Surface dopant fraction and the erosion-to-deposition threshold in plasma doping

RESULT

An arsenic-bearing plasma doses a silicon surface under steady ion bombardment. Per incident ion, q arsenic atoms arrive and stay. At arsenic surface fraction c, each ion sputters y_D c arsenic atoms and y_S (1 − c) silicon atoms. Under the premises below:

(a) A steady eroding state exists if and only if q < y_D. Its surface fraction is

c* = q/y_D,

and it loses y_S (1 − q/y_D) silicon atoms per ion.

(b) For q > y_D no eroding steady state exists. The surface fraction tends to 1, and an arsenic film grows at the final rate of q − y_D atoms per ion.

(c) At q = y_D the balance requires c = 1. Silicon loss and film growth are then both zero, which is the boundary between the two regimes.

If each ion leaves β arsenic atoms of its own, and R arsenic-bearing neutrals arrive per ion with sticking probability s, then q = β + sR. For β < y_D the threshold lies at the neutral-to-ion flux ratio

R* = (y_D − β)/s.

PREMISES AND CONVENTIONS

1. The ion flux J, the neutral flux and the bias voltage are constant and laterally uniform. The ion fluence is Φ = Jt, in ions per unit area. All rates are taken per ion, that is, as derivatives with respect to Φ.

2. The silicon substrate initially contains no arsenic. Its surface stays flat.

3. The number q > 0 counts arsenic atoms that arrive and are retained, whether they come from ions or from neutrals. Reflected atoms are not included. Each neutral counted in R carries one arsenic atom. The quantities β, s and R, and therefore q, do not depend on c.

4. The fraction c is the number of arsenic atoms divided by the number of arsenic and silicon atoms at the surface. Hydrogen is left out of this count. The coefficients y_D and y_S are positive constants, averaged over the incident ions.

5. Sputtering is the one loss process. Thermal desorption of retained arsenic, chemical etching of silicon and diffusion into the deep substrate are excluded.

6. For existence and for the approach to the final state, the near-surface region is a mixed layer of uniform composition c. It holds a fixed number N of arsenic and silicon atoms per unit area. When the surface loses atoms on balance, material enters the layer from below. When it gains atoms on balance, material of the layer's composition is left behind below.

A steady eroding state means that the composition profile is constant in the frame of the receding surface while silicon is being removed at a positive rate.

PROOF OF THE SURFACE FRACTION

Let A be the total arsenic inventory per unit area, counted from the surface down to a depth beyond which there is no arsenic. Each ion adds q atoms to A and removes y_D c. No arsenic crosses the lower boundary. Hence

dA/dΦ = q − y_D c.   (1)

This balance does not use the mixed-layer premise: arsenic moving from one depth to another within the region leaves A unchanged.

In a steady eroding state the profile is constant in the moving frame, so A is constant. Equation (1) then gives

q − y_D c = 0, hence c = c* = q/y_D.   (2)

The silicon loss per ion in this state is

E = y_S (1 − c*) = y_S (1 − q/y_D).   (3)

Erosion requires E > 0. Since y_S > 0, this means q < y_D. The condition is therefore necessary.

The silicon content of the arsenic-bearing region is constant as well, so the clean substrate must supply the E silicon atoms lost per ion. With n_Si the atomic density of silicon, the surface recedes into the substrate by E/n_Si per unit ion fluence.

The coefficient y_S appears in the recession but not in c*. A larger silicon yield makes the surface recede faster, but the silicon that enters from below brings no arsenic. The arsenic balance is therefore unaffected.

THE MIXED-LAYER EQUATIONS

The net number of atoms gained at the surface per ion is

G(c) = q − y_D c − y_S (1 − c).   (4)

Case G ≤ 0, erosion. To keep N fixed, −G atoms per ion enter from below. If the material below is clean, they are all silicon, and the arsenic content Nc of the layer changes through surface exchange alone:

N dc/dΦ = q − y_D c.   (5)

Case G > 0, growth. To keep N fixed, G atoms per ion are left behind below the layer, and a fraction c of them is arsenic. Thus

N dc/dΦ = q − y_D c − cG.

Inserting (4) and collecting terms gives

q − y_D c − cq + y_D c² + y_S c(1 − c)
= q(1 − c) − y_D c(1 − c) + y_S c(1 − c),

and therefore

N dc/dΦ = (1 − c)(q − ac), with a = y_D − y_S.   (6)

BELOW THE THRESHOLD: q < y_D

The stationary point of (5) is c* = q/y_D, which lies between 0 and 1. Substitution into (4) gives

G(c*) = −y_S (1 − c*) < 0.

The layer does erode at this composition, so the state is consistent with the case in which (5) was derived. This proves existence, and with the necessary condition above it completes part (a).

No steady growing state competes with it. Equation (6) has the stationary point c = 1, where G = q − y_D < 0, contrary to growth. If a ≠ 0, it has a second stationary point c = q/a, where

G(q/a) = q − y_S − a(q/a) = −y_S < 0,

again contrary to growth. If a = 0, there is no second point.

The approach from clean silicon has a simple form when q ≤ y_S in addition to q < y_D. Then G(0) = q − y_S ≤ 0 and G(c*) < 0. Because G is linear in c, it does not become positive between these compositions. Equation (5) therefore holds throughout, and with c(0) = 0 its solution is

c(Φ) = (q/y_D)[1 − exp(−y_D Φ/N)].   (7)

The retained inventory is A = Nc, which tends to Nq/y_D. The characteristic fluence for this saturation is N/y_D.

ABOVE THE THRESHOLD: q > y_D

Since c ≤ 1, equation (1) gives

dA/dΦ ≥ q − y_D > 0.   (8)

The inventory therefore grows without bound, whatever the depth profile. This excludes a steady eroding state without using the mixed-layer premise.

The mixed layer shows what grows. Start from clean silicon. If G(0) < 0, the layer first erodes and follows (5). There dc/dΦ ≥ (q − y_D)/N > 0, so c rises at a rate bounded below by a positive constant. Because G(1) = q − y_D > 0, the rising composition reaches a point with G = 0 at a finite fluence, before c reaches 1. Beyond that point the linear function G is positive all the way to c = 1, and growth continues. If G(0) ≥ 0, the same linearity shows that growth begins at once.

During growth the factor q − ac in (6) is linear in c. Its end values are q at c = 0 and q − y_D + y_S at c = 1, both positive. It is thus bounded below by the positive number

m = min(q, q − y_D + y_S).

Equation (6) then gives d(1 − c)/dΦ ≤ −(m/N)(1 − c). The silicon fraction 1 − c decays at least as fast as exp(−mΦ/N), measured from the start of growth, so c tends to 1. Equation (4) gives the final growth rate

G(1) = q − y_D.   (9)

This proves part (b). With n_As the atomic density of the film, the final thickness gain per unit ion fluence is (q − y_D)/n_As.

At q = y_D, equation (2) requires c = 1. Equations (3) and (9) then give zero silicon loss and zero growth, which proves part (c).

EXPLICIT GROWTH FROM CLEAN SILICON

Let q > y_D and q ≥ y_S, so that (6) applies from the start. Set k = q − a = q − y_D + y_S and w = exp(−kΦ/N). Differentiating along a solution of (6) gives

d/dΦ ln[(1 − c)/(q − ac)]
= [−1/(1 − c) + a/(q − ac)] dc/dΦ
= −k/N.

With c(0) = 0, integration gives (1 − c)/(q − ac) = w/q. Solving for c,

c(Φ) = q(1 − w)/(q − aw).   (10)

For the inventory, write q − y_D c = (q − y_D) + y_D (1 − c) in (1). From (10), 1 − c = kw/(q − aw). Since dw = −(k/N)w dΦ,

∫₀^Φ (1 − c) dΦ′ = N ∫_w^1 dv/(q − av)
= (N/a) ln[(q − aw)/(q − a)] for a ≠ 0.

Hence

A(Φ) = (q − y_D)Φ + (N y_D/a) ln[(q − aw)/(q − a)].   (11)

For a = 0 the integral gives N(1 − w)/q, and the second term of (11) becomes N y_D (1 − w)/q.

The first term is the final film growth. The second is the extra arsenic retained while silicon still occupies part of the surface and less arsenic is sputtered.

CONSEQUENCE FOR DOSE CONTROL

Suppose a dose monitor counts ions and credits β retained arsenic atoms to each. It reports βΦ. In the steady eroding state the actual inventory is constant while the reported dose continues to rise. In the final growth state the inventory rises by

q − y_D = β + sR − y_D

per ion. This exceeds the credited β if and only if sR > y_D. The ion count by itself therefore does not determine the retained dose: the neutral supply and the sputter loss also enter.

NUMERICAL ILLUSTRATION: ARSINE PLASMA AT 2 kV

Consider a model arsine plasma with a constant bias of 2 kV and a high flux ratio of R = 200 arsenic-bearing neutrals per ion. The ion fluence is Φ = 5 × 10¹⁶ cm⁻². The following parameters are assumed for the model at this voltage:

Arsenic retained from each ion: β = 0.9
Neutral sticking probability: s = 0.02
Arsenic sputter coefficient: y_D = 3
Silicon sputter coefficient: y_S = 1.5
Atoms in the mixed layer: N = 2 × 10¹⁶ cm⁻²
Atomic density of silicon: n_Si = 5 × 10²² cm⁻³
Atomic density of the arsenic film: n_As = 4.5 × 10²² cm⁻³

The threshold ratio is

R* = (y_D − β)/s = 105.

The plasma operates above it. Its arsenic supply is q = β + sR = 4.90 atoms per ion, which exceeds y_D, so a film grows. The final growth rate is q − y_D = 1.90 atoms per ion. At that rate, the stated fluence adds 21.1 nm of arsenic film.

Equation (10) gives a silicon fraction of 1.4 × 10⁻⁴ in the mixed layer at the end of the exposure. Equation (11) gives the total inventory, including the initial transient:

A = 1.10 × 10¹⁷ cm⁻².

The ion monitor reports βΦ = 4.50 × 10¹⁶ cm⁻², which is less than the arsenic actually present.

Now reduce the neutral supply to R = 20 and keep the other parameters fixed. The supply falls to q = 1.30 atoms per ion, below both y_D and y_S. The surface tends to the eroding steady state with

c* = q/y_D = 0.433.

In that state the silicon loss is 0.850 atoms per ion, equivalent to a recession of 8.50 nm over the stated fluence. Starting from clean silicon, equation (7) gives a retained inventory of 8.66 × 10¹⁵ cm⁻² at the end of the exposure. The ion monitor reports the same βΦ as before, which now exceeds the arsenic present.

In this model the change of neutral supply at fixed ion fluence takes the surface across the threshold, from a growing arsenic film to an eroding silicon surface with a finite arsenic fraction.

Silicon loss and arsenic film growth, both taken in the final state, are compared as functions of the flux ratio R, with β = 0.9, s = 0.02, y_D = 3 and y_S = 1.5 held fixed. The silicon loss falls linearly to zero at R* = 105, and from the same point the film growth rises linearly.

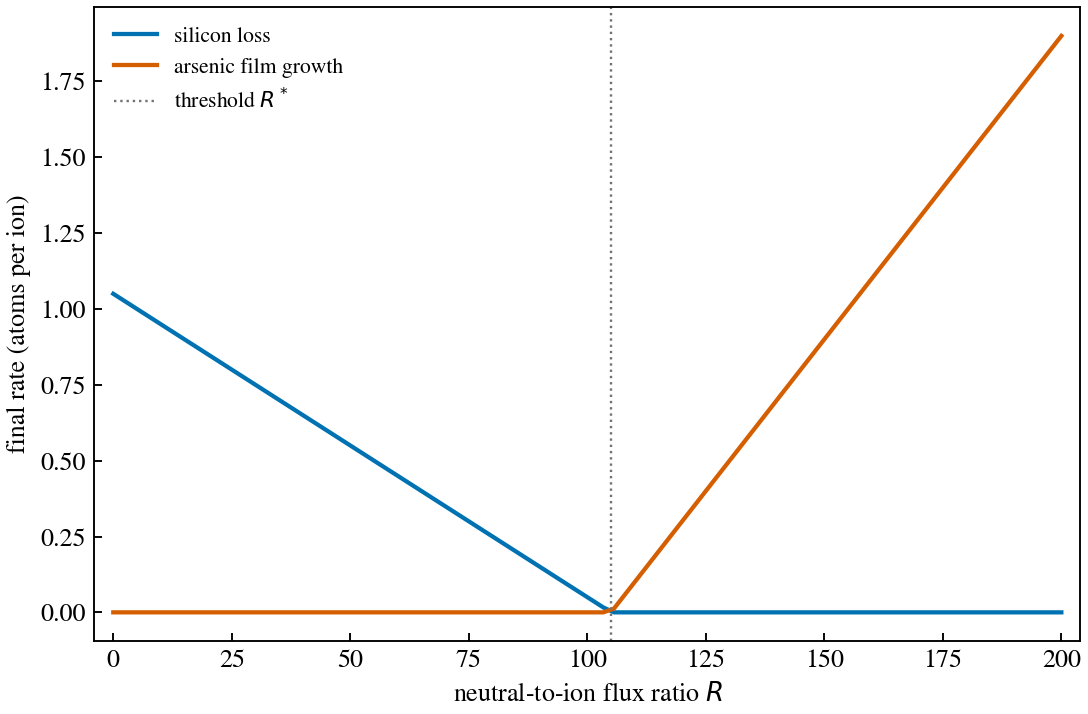

